CORE-DEPLETION LIFETIME OF A CYLINDRICAL VACANCY FILAMENT

1. Model and conventions

n(r,t): concentration of mobile oxygen vacancies, number per volume. r: distance from the filament axis. t: time since the filament was formed. D: vacancy diffusion coefficient. ln: natural logarithm.

Premises:
P1. Vacancies obey Fick's law. D is isotropic and has the same constant value inside and outside the filament.
P2. There is no drift, generation, recombination or trapping.
P3. At t = 0, n = n₀ for r < a and n = 0 for r > a.
P4. The oxide extends laterally without bound, and n stays bounded.
P5. The filament is infinitely long, or it ends on two planes perpendicular to its axis that pass no vacancies.

Under P5 a profile independent of the axial coordinate z stays so: ∂n/∂z = 0 satisfies the zero-flux condition at both end planes. The problem is therefore two-dimensional:

∂n/∂t = D (1/r) ∂/∂r (r ∂n/∂r).   (1)

Bounded solutions of the diffusion equation with given bounded initial data are unique.

The core counts as depleted when the axial concentration reaches a critical value n_c, with 0 < n_c < n₀. Write

p = n_c/n₀,   Λ = −ln(1 − p) > 0.

The lifetime t_f is defined by n(0,t_f) = n_c.

Result:

n(0,t) = n₀ [1 − exp(−a²/(4Dt))],   (2)

t_f = −a² / [4D ln(1 − n_c/n₀)] = a²/(4DΛ).   (3)

2. Derivation A: superposition of line sources

Step A1. The kernel. Take

G(r,t) = exp(−r²/(4Dt)) / (4πDt).   (4)

Its time derivative is

∂G/∂t = G [−1/t + r²/(4Dt²)].

Its radial derivative is ∂G/∂r = −rG/(2Dt). Hence

(1/r) ∂/∂r (r ∂G/∂r) = G [−1/(Dt) + r²/(4D²t²)].

Multiplication by D reproduces ∂G/∂t, so G solves (1) for t > 0.

Step A2. Normalisation and initial behaviour. The weight of G outside a circle of radius δ is

∫_δ^∞ G 2πr dr = exp(−δ²/(4Dt)).   (5)

For δ = 0 this is 1: G carries one vacancy per unit length of filament. For fixed δ > 0 it tends to 0 as t → 0⁺: the vacancy starts on the source line.

Step A3. Superposition. Equation (1) is linear and the oxide is homogeneous, so the kernel may be centred on any source point r′. Summing over the filament cross-section gives

n(r,t) = n₀ ∫_{|r′|<a} G(|r − r′|,t) d²r′.   (6)

This solution lies between 0 and n₀. At a point a distance δ from the circle r = a, (5) bounds the weight that lies across the circle. As t → 0⁺ that weight vanishes, so n → n₀ inside and n → 0 outside. P3 is met, and by uniqueness (6) is the solution.

Step A4. The axis. For r = 0 the distance to a source point is r′:

n(0,t) = n₀ ∫_0^a [exp(−r′²/(4Dt))/(4πDt)] 2πr′ dr′.

Substitute w = r′²/(4Dt), dw = r′ dr′/(2Dt):

n(0,t) = n₀ ∫_0^{a²/(4Dt)} e^(−w) dw = n₀ [1 − exp(−a²/(4Dt))].

This is (2).

Step A5. The crossing. Differentiation gives

dn(0,t)/dt = −n₀ [a²/(4Dt²)] exp(−a²/(4Dt)) < 0.

The axial value falls strictly from n₀ at t → 0⁺ to 0 at t → ∞, so it meets n_c once. At that time

exp(−a²/(4Dt_f)) = 1 − p.

Taking logarithms, a²/(4Dt_f) = Λ, which is (3).

3. Derivation B: Laplace transform and matching at the filament wall

Step B1. Transform. For s > 0 define

N(r,s) = ∫_0^∞ e^(−st) n(r,t) dt.

The integral exists because n is bounded. Integration by parts turns ∂n/∂t into sN − n(r,0). With q = √(s/D), (1) becomes

(1/r)(rN′)′ − q²N = −n₀/D for r < a,   and 0 for r > a.   (7)

The prime denotes d/dr.

Step B2. Solutions in the two regions. I₀, I₁, K₀, K₁ are modified Bessel functions. K₀ diverges at r = 0 and I₀ diverges at r → ∞. Boundedness leaves

N = n₀/s + A I₀(qr) for r < a,
N = B K₀(qr) for r > a.

The constant n₀/s is the particular solution, since n₀/(Dq²) = n₀/s.

Step B3. Matching. Integrate (7), multiplied by r, over a thin shell around r = a. The integrand is bounded, so N′ has no jump as the shell thickness goes to zero. N is continuous as well. With I₀′(x) = I₁(x) and K₀′(x) = −K₁(x), and with x = qa:

n₀/s + A I₀(x) = B K₀(x),
A I₁(x) = −B K₁(x).

Eliminating B:

A = −(n₀/s) K₁(x) / [I₀(x)K₁(x) + I₁(x)K₀(x)].   (8)

Step B4. The denominator. Let

W(x) = x [I₀K₁ + I₁K₀] = x [I₀′K₀ − I₀K₀′].

Both functions satisfy (xf′)′ = xf. Therefore

W′ = xI₀K₀ + xI₀′K₀′ − xI₀K₀ − xI₀′K₀′ = 0.

As x → 0⁺, I₀ → 1, xK₁ → 1 and xI₁K₀ → 0, so W = 1. The denominator in (8) is 1/x, and

A = −(n₀/s) qa K₁(qa).

Since I₀(0) = 1, the transformed axial concentration is

N(0,s) = (n₀/s) [1 − qa K₁(qa)].   (9)

Step B5. Inversion. Put b = a²/(4D) and consider

J(s) = ∫_0^∞ exp(−st − b/t) dt.

Substitute t = √(b/s) e^u. The exponent becomes −2√(bs) cosh u, and

J(s) = √(b/s) ∫_{−∞}^{∞} e^u exp(−2√(bs) cosh u) du.

The odd part of e^u integrates to zero. The even part is cosh u, so

J(s) = 2√(b/s) ∫_0^∞ cosh u exp(−2√(bs) cosh u) du.

The last integral is the standard representation of K₁(2√(bs)). Here 2√(bs) = a√(s/D) = qa, and 2√(b/s) = a/√(Ds) = qa/s. Thus

J(s) = (1/s) qa K₁(qa).

The transform of 1 is 1/s. Equation (9) is therefore the transform of n₀[1 − exp(−b/t)]. Two functions continuous for t > 0 with the same Laplace transform are equal, by Lerch's theorem. This gives (2).

Step B6. The crossing. As t grows from 0 to ∞, v = b/t falls strictly from ∞ to 0. The function 1 − e^(−v) increases strictly with v and takes the value p at v = Λ. Hence b/t_f = Λ and t_f = a²/(4DΛ), which is (3).

4. What each route assumes

Both routes use P1 to P5 and the condition 0 < n_c < n₀.

Route A additionally uses:
- linearity, to add the sources;
- homogeneity of the unbounded oxide, to use one kernel for all source points;
- uniqueness of bounded solutions, to identify the sum with n.

The circular shape enters route A through the limits of the integral in A4. For another cross-section Ω, (6) holds with the disc replaced by Ω.

Route B additionally uses:
- rotational symmetry, to reduce the transformed problem to an ordinary differential equation;
- boundedness at r = 0 and r → ∞, to discard one Bessel function in each region;
- continuity of N and N′ at r = a, derived in B3 from equal D on both sides;
- continuity of n(0,t) for t > 0, to apply Lerch's theorem.

Route B uses neither the kernel (4) nor a sum over line sources. Route A uses neither matching conditions nor a transform.

5. The axis is the last point to deplete

Differentiate (6) along x, the direction of r. The derivative can be moved to the source coordinate with a change of sign, and the divergence theorem leaves an integral over the wall:

∂n/∂r = −n₀ ∫_0^{2π} G cos φ a dφ,   |r − r′|² = r² + a² − 2ra cos φ.

With ∫_0^{2π} cos φ exp(ζ cos φ) dφ = 2πI₁(ζ):

∂n/∂r = −n₀ [a/(2Dt)] exp(−(r² + a²)/(4Dt)) I₁(ra/(2Dt)).   (10)

I₁ is positive for positive argument, so n decreases outward at every t > 0. At t_f every point off the axis lies below n_c.

The fraction f of vacancies still inside r < a follows from the flux through the wall. Per unit length the initial number is πa²n₀, so

df/dt = 2πaD (∂n/∂r)|_{r=a} / (πa²n₀) = −(1/t) e^(−z) I₁(z),   z = a²/(2Dt).

Since dt/t = −dz/z, df/dz = e^(−z) I₁(z)/z. Using I₁′ = I₀ − I₁/z and f → 0 as z → 0:

f = 1 − e^(−z) [I₀(z) + I₁(z)].   (11)

At t = t_f, z = 2Λ. The retained fraction at failure depends on n_c/n₀ alone.

6. Model filament at bake temperature

Model system: an oxygen-vacancy filament in an HfO₂ film, radius a = 2 nm, temperature T = 523 K. The diffusion coefficient is taken as D = D₀ exp(−E/(k_B T)), with k_B the Boltzmann constant. Assumed parameters: D₀ = 10⁻³ cm²/s, E = 1.5 eV, n₀ = 10²¹ cm⁻³, n_c = 4 × 10²⁰ cm⁻³. The lifetimes below belong to this model.

D = 3.51 × 10⁻¹⁸ cm²/s
a²/(4D) = 2850 s
Λ = 0.511
t_f = 5570 s
Fraction of vacancies still inside r < a at t_f: 0.331

Lifetime against threshold, same a and D:

n_c/n₀ = 0.1:  t_f = 2.70 × 10⁴ s
n_c/n₀ = 0.5:  t_f = 4110 s
n_c/n₀ = 0.9:  t_f = 1240 s

Lifetime against radius, same D and the original n_c/n₀:

a = 1.5 nm:  t_f = 3140 s
a = 2.0 nm:  t_f = 5570 s
a = 2.5 nm:  t_f = 8710 s

7. Consequences for variability and retention

Radius spread. At fixed D and p, t_f ∝ a². To first order a relative radius change ε changes the lifetime by the relative amount 2ε.

Threshold spread. At fixed a and D,

d ln t_f / d ln p = −p/[(1 − p)Λ].   (12)

For the model filament this is −1.31.

Line-source limit. Expanding the logarithm for p → 0 gives Λ = p + p²/2 + …, hence

t_f = [a²/(4D)] [n₀/n_c − 1/2 + O(n_c/n₀)].   (13)

The leading term, a²n₀/(4Dn_c), is the result for all vacancies placed on the axis at t = 0. Since Λ > p for 0 < p < 1, it exceeds t_f. For the model filament it gives 7120 s.

Lifetime t_f is plotted on a logarithmic scale against n_c/n₀ at fixed a = 2 nm and D = 3.51 × 10⁻¹⁸ cm²/s, from the full result (3), from the leading term of (13) and from its first two terms. The three curves merge at small n_c/n₀. The leading term separates first, while the two-term form stays close to (3) well beyond the model filament's threshold and fails only as n_c/n₀ approaches 1, where the full lifetime drops steeply.

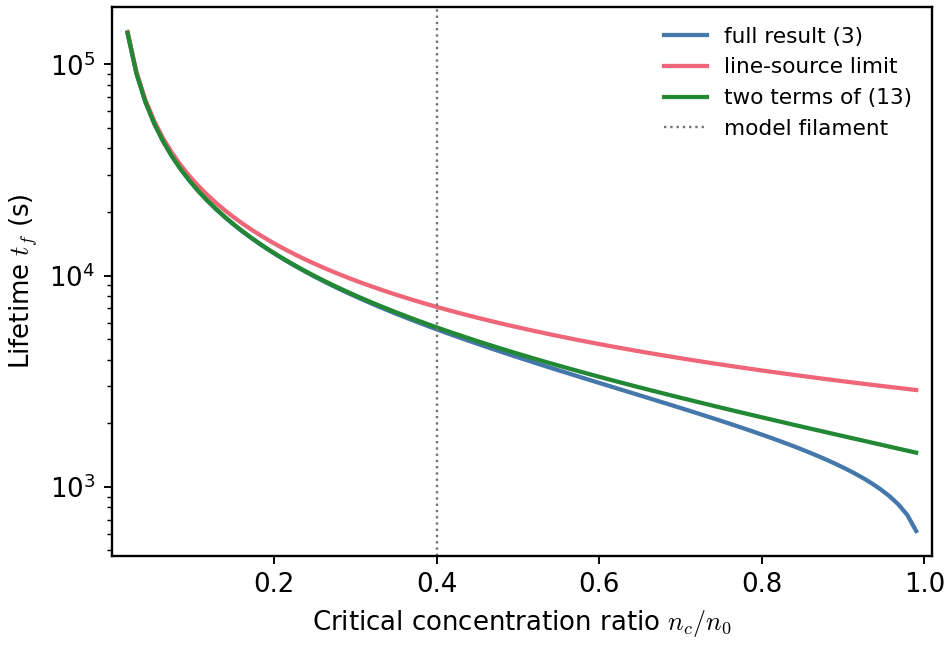

Changing temperature. Let D depend on time alone, and define S(t) = ∫_0^t D(t′) dt′. Then ∂n/∂S = ∇²n, so (2) holds with Dt replaced by S. Failure occurs when

S(t_f) = a²/(4Λ).   (14)

At a constant storage temperature T_s, with D₀, E, n₀, n_c and a unchanged, (3) gives

t_f(T_s) = t_f(T) exp[(E/k_B)(1/T_s − 1/T)].   (15)

For T_s = 358 K the model lifetime is 2.56 × 10¹⁰ s. If the filament first spends t₁ = 1000 s at 523 K, (14) leaves a storage time

t₂ = t_f(T_s) [1 − t₁/t_f(T)] = 2.10 × 10¹⁰ s.

The bake consumes the fraction t₁/t_f(T) = 0.179 of the permitted S.